# Feed concentration for maximum equilibrium deposition from SiCl₄

## Premises and conventions

A gas of SiCl₄ in hydrogen reaches equilibrium with solid silicon at fixed temperature $T$ and total pressure $P$. The derivation uses five premises.

1. The gases are ideal, and the solid is pure silicon with activity 1. It is present at every feed concentration, so silicon can be deposited or removed.
2. Hydrogen is in excess. Its amount $n_{\mathrm{H_2}}$ is treated as constant, and its partial pressure is set equal to $P$.
3. Apart from hydrogen, the equilibrium gas contains HCl and one silicon compound with $n$ chlorine atoms per molecule. This compound is SiHCl₃ ($n=3$) or SiCl₂ ($n=2$).
4. Residual SiCl₄ is set to zero. A later section restores it.
5. No chlorine enters the solid.

Each amount $n_i$ is expressed as the pressure $n_iP/n_{\mathrm{H_2}}$. For a gas at equilibrium this is its partial pressure under premise 2. The symbols are:

- $f$: SiCl₄ fed, called the feed pressure;
- $y$: HCl at equilibrium;
- $s$: the silicon compound at equilibrium;
- $d$: silicon deposited, with $d<0$ for net etching.

The yield is $Y=d/f$, the fraction of the supplied silicon that is deposited.

## Equilibrium and element balances

The two possible equilibria are

$$\mathrm{Si(s)+3\,HCl\rightleftharpoons SiHCl_3+H_2},\qquad \mathrm{Si(s)+2\,HCl\rightleftharpoons SiCl_2+H_2}.$$

With standard pressure $p^\circ$, the law of mass action for either reaction reads

$$K_n=\frac{(s/p^\circ)(P/p^\circ)}{(y/p^\circ)^n}.$$

Solving for $s$ gives

$$s=k\,y^n,\qquad k=\frac{K_n}{P\,(p^\circ)^{n-2}} .$$

At fixed $T$ and $P$, $k$ is a constant.

Each SiCl₄ molecule brings four chlorine atoms, which end in HCl or in the silicon compound. Its one silicon atom ends in the silicon compound or in the solid. Hence

$$4f=y+ns,\qquad f=s+d .$$

Eliminating $f$ gives the deposit:

$$d=\frac{y+ns}{4}-s=\frac{y-(4-n)s}{4}=\frac{y-(4-n)k\,y^n}{4}.$$

## The maximum over the feed

The deposit is now a function of $y$, while the controlled quantity is $f$. The chlorine balance connects them:

$$f=\frac{y+nk\,y^n}{4},\qquad \frac{df}{dy}=\frac{1+n^2k\,y^{n-1}}{4}>0 .$$

As $y$ runs from zero to infinity, $f$ rises from zero to infinity. Each feed therefore corresponds to one value of $y$, and maximizing $d$ over $f$ is equivalent to maximizing it over $y$.

The first two derivatives of the deposit are

$$\frac{dd}{dy}=\frac{1-n(4-n)k\,y^{n-1}}{4},\qquad \frac{d^2d}{dy^2}=-\frac{n(n-1)(4-n)k\,y^{n-2}}{4}.$$

For $n=2$ and $n=3$ the second derivative is negative at every $y>0$. The one stationary point is therefore the global maximum. Marking it with an asterisk,

$$n(4-n)k\,y_*^{\,n-1}=1,\qquad s_*=k\,y_*^{\,n}=\frac{y_*}{n(4-n)} .$$

Substitution into the balances gives

$$f_*=\frac{y_*}{4}\left(1+\frac{1}{4-n}\right)=\frac{(5-n)\,y_*}{4(4-n)},\qquad
d_*=\frac{y_*}{4}\left(1-\frac1n\right)=\frac{(n-1)\,y_*}{4n}.$$

The yield at the maximum is their quotient:

$$Y_*=\frac{d_*}{f_*}=\frac{(n-1)(4-n)}{n(5-n)}=1-\frac{4}{n(5-n)} .$$

The last step uses $(n-1)(4-n)=n(5-n)-4$. The equilibrium constant has cancelled. The product $n(5-n)$ equals 6 for both $n=2$ and $n=3$, so

$$\boxed{Y_*=\tfrac13\quad\text{for SiHCl}_3\text{ and for SiCl}_2.}$$

This is the yield at maximum deposit, not the maximum yield. With $r=s/y=k\,y^{n-1}$,

$$Y=\frac{1-(4-n)r}{1+nr},\qquad \frac{dY}{dr}=-\frac{4}{(1+nr)^2}<0 .$$

Since $r$ grows with the feed, the yield falls steadily from its limit 1 at vanishing feed. The deposit $d=Yf$ first rises because $f$ grows, and then falls because $Y$ decreases faster in proportion.

## The feed at which etching begins

Deposition changes to etching at $d=0$ with $y>0$. Marking this point with the subscript e,

$$(4-n)k\,y_{\mathrm e}^{\,n-1}=1,\qquad s_{\mathrm e}=\frac{y_{\mathrm e}}{4-n}.$$

The silicon balance with $d=0$ then gives

$$f_{\mathrm e}=s_{\mathrm e}=\frac{y_{\mathrm e}}{4-n}.$$

For $y<y_{\mathrm e}$ the deposit is positive, and for $y>y_{\mathrm e}$ it is negative. Because $f$ increases with $y$, feeds below $f_{\mathrm e}$ deposit silicon and feeds above it etch silicon.

Dividing the condition for the maximum by the condition for the threshold gives $n(y_*/y_{\mathrm e})^{n-1}=1$. Therefore

$$\frac{y_*}{y_{\mathrm e}}=n^{-1/(n-1)},\qquad
\boxed{\frac{f_*}{f_{\mathrm e}}=\frac{5-n}{4}\,n^{-1/(n-1)}} .$$

The two cases are:

| Quantity | SiHCl₃, $n=3$ | SiCl₂, $n=2$ |
|---|---|---|
| $y_*$ | $1/\sqrt{3k}$ | $1/(4k)$ |
| $f_*$ | $1/(2\sqrt{3k})$ | $3/(32k)$ |
| $d_*$ | $1/(6\sqrt{3k})$ | $1/(32k)$ |
| $f_{\mathrm e}$ | $1/\sqrt{k}$ | $1/(4k)$ |
| $f_*/f_{\mathrm e}$ | $1/(2\sqrt3)$ = 0.289 | $3/8$ = 0.375 |
| $Y_*$ | $1/3$ | $1/3$ |

The constant $k$ sets the pressure scale and differs between the columns in both value and dimension.

For both compounds the deposit rises to a single maximum well below the etching threshold, then falls through zero at $f=f_{\mathrm e}$; the maximum lies at a smaller fraction of the threshold feed for SiHCl₃ than for SiCl₂. The curves show $d/f_{\mathrm e}$ against $f/f_{\mathrm e}$ at fixed $T$ and $P$, with residual SiCl₄ set to zero. Scaling both axes by each compound's own $f_{\mathrm e}$ removes $k$.

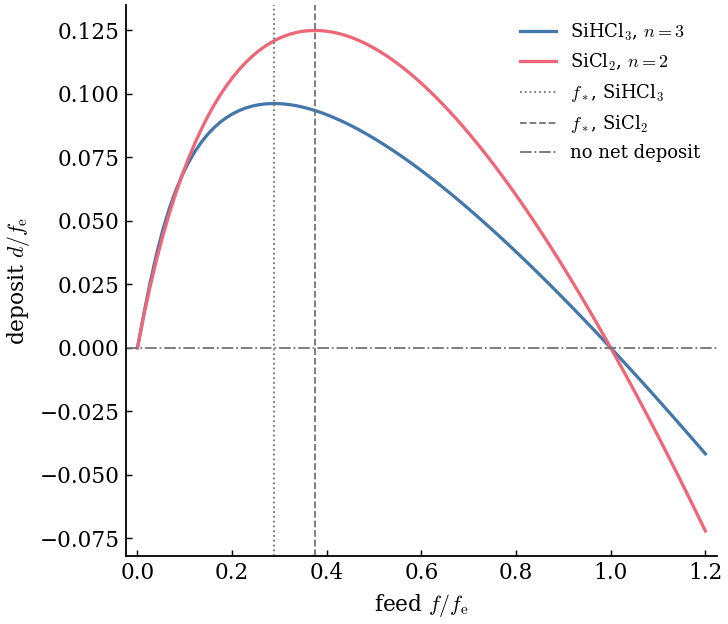

## Effect of residual SiCl₄

Let SiCl₄ now remain at equilibrium with pressure $t$. The reaction $\mathrm{Si(s)+4\,HCl\rightleftharpoons SiCl_4+2\,H_2}$ gives $t=c\,y^4$, where $c$ is constant at fixed $T$ and $P$. The balances become $4f=y+ns+4t$ and $f=s+t+d$. Their combination is

$$d=\frac{y+ns+4t}{4}-s-t=\frac{y-(4-n)s}{4}.$$

The residual pressure cancels, so $y_*$, $d_*$ and $y_{\mathrm e}$ keep their values. The feed needed for a given $y$ rises by $t$. The same maximum deposit is then reached at a larger feed, and its yield is below $1/3$.

The feed ratio changes as well. The additions to $f_*$ and $f_{\mathrm e}$ are in the ratio $(y_*/y_{\mathrm e})^4$, which is $1/9$ for SiHCl₃ and $1/16$ for SiCl₂. Each is smaller than the corresponding ratio in the table, so residual SiCl₄ lowers $f_*/f_{\mathrm e}$. The tabulated yield and feed ratio thus require premise 4, whereas the maximum deposit does not.

## Numerical illustration

Consider the SiHCl₃-dominated model at $T$ = 1273 K and $P$ = 1 atm, with $p^\circ$ = 1 atm. The equilibrium constant is assumed to be $K_3$ = 100; the pressures below are therefore results of the model.

For $n=3$, $k=K_3/(Pp^\circ)$. Etching begins at

$$f_{\mathrm e}=\sqrt{\frac{Pp^\circ}{K_3}},$$

which is 0.100 atm. The deposit is largest at $f_*=f_{\mathrm e}/(2\sqrt3)$, which is 0.0289 atm.

At this feed the equilibrium gas contains $y_*=2f_*$ = 0.0577 atm of HCl and $s_*=2f_*/3$ = 0.0192 atm of SiHCl₃. The silicon balance leaves $d_*=f_*-s_*$ = 0.00962 atm, and $d_*/f_*$ = 0.333.

The hydrogen occupies the volume $V=n_{\mathrm{H_2}}RT/P$. By the definition of $d$, the amount of silicon deposited per unit of this volume is $d_*/(RT)$, or 0.0921 mol/m³ at the stated temperature and pressure.

The two product gases together have a pressure of 0.0770 atm, which premise 2 neglects beside the hydrogen pressure of 1 atm. Within these premises, raising the feed from 0.0289 atm to 0.100 atm reduces the equilibrium deposit from its maximum to zero.